\section*{Nested clusters at golden-mean flux: band counts and gap widths}

The Hofstadter spectrum splits into clusters that repeat the band counts of other fluxes. Treating these clusters as scaled copies in energy is wrong, and the attempt below shows what that does to the gap widths.

Take spinless, noninteracting electrons on an infinite square lattice of period $a$, with one orbital per site and nearest-neighbour hopping energy $J$. A perpendicular field $B$ gives a flux $\alpha=eBa^2/h$ per cell, in units of $h/e$. With the energy $E$ in units of $J$, the Landau gauge gives Harper's equation,
\begin{equation}
\psi_{m+1}+\psi_{m-1}+2\cos(2\pi\alpha m+k)\,\psi_m=E\,\psi_m ,
\label{eq:harper}
\end{equation}
where $m$ numbers the lattice columns and $k$ is the Bloch phase per site along a column. Reversing the sign of the wave function on one sublattice reverses $E$, so the spectrum is mirror symmetric about $E=0$. Replacing $(\alpha,k)$ by $(1-\alpha,-k)$ leaves \eqref{eq:harper} unchanged, so $\alpha$ and $1-\alpha$ have the same spectrum.

For $\alpha=p/q$ in lowest terms, the condition $\psi_{m+q}=e^{i\theta}\psi_m$ turns \eqref{eq:harper} into a $q\times q$ matrix $H$. Chambers' relation states that
\begin{equation}
\det(E-H)=P(E)-2\cos qk-2\cos\theta ,
\label{eq:chambers}
\end{equation}
with a polynomial $P$ independent of $k$ and $\theta$. The spectrum is the set $|P(E)|\le4$. Its $q$ bands have as edges the eigenvalues at $(k,\theta)=(0,0)$ and $(\pi/q,\pi)$. By van Mouche's theorem, neighbouring bands are separated by open gaps, except that the middle two touch when $q$ is even. A gap with $r$ bands below it has a filling per site
\begin{equation}
n=\frac rq=s+t\alpha ,
\label{eq:label}
\end{equation}
with integer labels $(s,t)$, fixed up to multiples of $(-p,q)$.

The setting is the golden-mean flux $\alpha_g=(3-\sqrt5)/2$, equivalent to $1-\alpha_g=(\sqrt5-1)/2$. For a model gate-defined superlattice with an assumed period of 40 nm and an assumed hopping energy of 2 meV, this flux needs $B=0.987$ T. Numerical spectra below use the Fibonacci approximant $34/89$, with $21/55$ for comparison.

\section*{The wrong attempt}

\textbf{Step 1.} For $\alpha<1/2$, the gaps $(0,1)$ and $(1,-1)$ lie at $r=p$ and $r=q-p$. They split the spectrum into clusters of $p$, $q-2p$ and $p$ bands.

\textbf{Step 2.} Assign to the outer and central clusters the child fluxes
\begin{equation}
\alpha_o=\operatorname{frac}\frac1\alpha ,\qquad
\alpha_c=\operatorname{frac}\frac{\alpha}{1-2\alpha},
\label{eq:children}
\end{equation}
where frac is the fractional part. Their denominators are $p$ and $q-2p$, so each child spectrum has as many bands as its cluster.

\textbf{Step 3 (wrong).} Conclude that each cluster is its child spectrum, shifted and scaled:
\begin{equation}
E=E_0+\frac{w}{W'}\,E' \qquad\text{(wrong)}.
\label{eq:affine}
\end{equation}
Here $E_0$ and $w$ are the midpoint and the overall width of the cluster, and $E'$ and $W'$ are the energy and the overall width of the child spectrum.

\textbf{Step 4.} The two main gaps of a child, with labels $t'=\pm1$, have the same width $G'$ by mirror symmetry. Each cluster would then contain two equal gaps of width
\begin{equation}
\Delta=w\,\frac{G'}{W'} \qquad\text{(wrong)}.
\label{eq:gap}
\end{equation}

At $\alpha_g$ both child fluxes equal $1-\alpha_g$, so the spectrum would consist of three scaled copies of itself. At $34/89$ the children are $\alpha_o=21/34$ and $\alpha_c=13/21$. Diagonalisation gives $w=1.45$ meV for the lower cluster and $G'/W'=0.324$ for its child, whose main gaps follow bands 13 and 21. The wrong answer is that the gaps after bands 13 and 21 are both 0.469 meV wide.

\section*{The symptom}

Equation \eqref{eq:affine} passes the mirror symmetry of the child on to the cluster. The eigenvalues at $34/89$ do not have that symmetry within the lower cluster. The gap after band 13 is 0.294 meV wide, and the gap after band 21 is 0.664 meV wide. Their ratio is 2.26, whereas \eqref{eq:affine} requires 1 for any scale factor.

The plot below counts the bands under a given energy, each at one of its edges, for the lower cluster at $34/89$ and for its child $21/34$ scaled by \eqref{eq:affine}, with $J=2$ meV. Gaps appear as plateaus, and both staircases have their two widest at $r=13$ and $r=21$. These two are equally wide in the scaled child, while in the true cluster the first is narrower and the second wider.

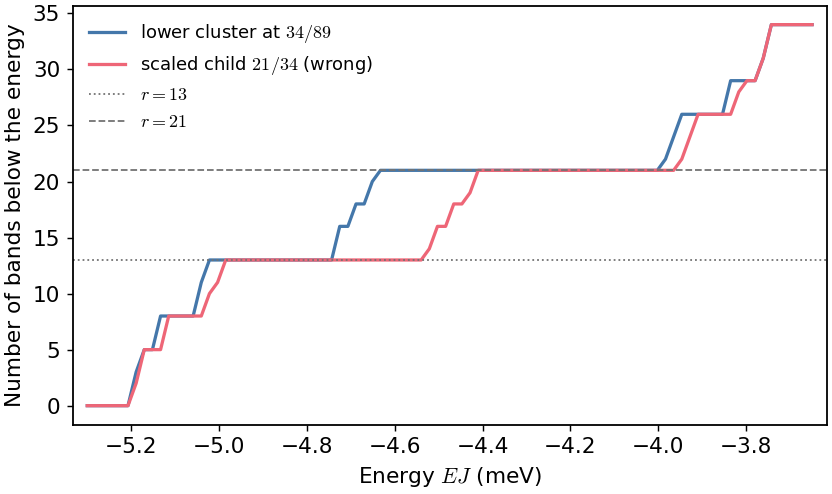

The earlier approximant $2/5$ shows the fault by hand. Its lower cluster has two bands and the child flux $1/2$. Expanding the determinant in \eqref{eq:chambers} gives
\begin{equation}
P_{1/2}(E)=E^2-4,\qquad
P_{2/5}(E)=E^5-10E^3+\frac{35+5\sqrt5}{2}\,E .
\end{equation}
The child spectrum is the unbroken interval $|E|\le2\sqrt2$, so a scaled copy has no gap. But at $E=-5/2$, $-9/4$, $-2$, $-1$ and $0$, the polynomial $P_{2/5}$ takes the values $0.868$, $4.29$, $1.82$, $-14.1$ and $0$. The energies $-5/2$, $-2$ and $0$ therefore lie in three different bands, and the first two belong to the lower cluster. The roots of $P_{2/5}=4$ on either side of $-9/4$ bound a gap of $0.157\,J$, where \eqref{eq:affine} predicts none.

\section*{The faulty line}

The fault is Step 3, equation \eqref{eq:affine}. Steps 1 and 2 count states and contain no energy. A continuous, strictly increasing distortion of the energy axis preserves the number of bands but can change the ratios of gap widths, so equal counts cannot imply a linear map. The quantity that does rescale linearly is the filling.

\section*{The mended derivation}

Let $n'$ be the filled fraction of one cluster. The lower cluster holds $\alpha$ states per site. Write $1/\alpha=N+\alpha_o$ with integer $N$. Then \eqref{eq:label} gives
\begin{equation}
n'=\frac n\alpha=s'+t'\alpha_o,\qquad t'=s,\qquad s'=t+Ns .
\label{eq:outer}
\end{equation}
The upper cluster follows by mirror symmetry.

The central cluster starts at $n=\alpha$ and holds $1-2\alpha$ states per site. Write $\beta=\alpha/(1-2\alpha)=M+\alpha_c$ with integer $M$. Since $1/(1-2\alpha)=1+2\beta$,
\begin{equation}
n'=\frac{n-\alpha}{1-2\alpha}=s'+t'\alpha_c,\qquad t'=2s+t-1,\qquad s'=s+Mt' .
\label{eq:central}
\end{equation}
Both maps can be inverted in integers. The gap labels of a cluster thus correspond one to one, in the same order, to those of its child flux \eqref{eq:children}. The maps are identities in $\alpha$, so they apply to the labels at irrational flux as well.

Now write $\alpha=[a_1,a_2,\dots]=1/(a_1+1/(a_2+\cdots))$, with $a_1\ge2$. Using $1/\beta=1/\alpha-2$,
\begin{equation}
\alpha_o=[a_2,a_3,\dots],\qquad
\alpha_c=\begin{cases}[a_1-2,a_2,\dots], & a_1>2,\\ [a_3,a_4,\dots], & a_1=2.\end{cases}
\end{equation}
A child $[1,b_2,b_3,\dots]$ exceeds $1/2$ and is replaced by its complement $[b_2+1,b_3,\dots]$ before the next split. The nesting therefore follows the continued fraction. For a quadratic irrational, Lagrange's theorem makes the expansion eventually periodic. Finitely many child fluxes then occur, and the pattern of counts and labels repeats.

For $\alpha_g=[2,1,1,\dots]$ we have $N=2$ and $M=1$, and both children are $[1,1,1,\dots]=1-\alpha_g$. Every cluster divides its states in the proportions $\alpha_g:(1-2\alpha_g):\alpha_g$. In the approximant this reads $89=34+21+34$, then $34=13+8+13$ and $21=8+5+8$.

Inverting \eqref{eq:outer} for the child's main gaps, $(s',t')=(1,-1)$ and $(0,1)$, gives $(s,t)=(-1,3)$ and $(1,-2)$. Inverting \eqref{eq:central} for $(1,-1)$ gives $(2,-4)$. The recursion thus locates each gap at $r=sq+tp$. Its width is the lower edge of band $r+1$ minus the upper edge of band $r$, both taken from \eqref{eq:chambers} at the parent flux.

\section*{The size of the error}

The table compares \eqref{eq:gap} with the widths from diagonalisation at $34/89$. The error is the predicted width divided by the true width, minus one. The last column repeats the comparison at $21/55$, whose children are $13/21$ and $8/13$.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Cluster & $(s,t)$ & $r$ & Predicted & True & Error & Error at $21/55$\\
 & & & (meV) & (meV) & (\%) & (\%)\\
\hline
lower & $(-1,3)$ & 13 & 0.469 & 0.294 & $59.5$ & $59.5$\\
lower & $(1,-2)$ & 21 & 0.469 & 0.664 & $-29.4$ & $-29.5$\\
central & $(2,-4)$ & 42 & 0.244 & 0.244 & $0.2$ & $0.2$\\
\hline
\end{tabular}
\end{center}

In both approximants, scaling overestimates the first gap and underestimates the second. The central gap comes closer to its prediction than either, so a check of that gap alone understates the error.

Refitting the scale factor does not repair the lower cluster. Let its true gaps be $\Delta_1<\Delta_2$. A common predicted width has the smallest worst-case relative error when the two errors are equal and opposite, which happens at $2\Delta_1\Delta_2/(\Delta_1+\Delta_2)$. The remaining error is
\begin{equation}
\frac{\Delta_2-\Delta_1}{\Delta_2+\Delta_1}=38.7\,\%
\end{equation}
at $34/89$. These percentages are ratios of eigenvalue differences of \eqref{eq:harper}, so they do not depend on the assumed $J$ or $a$.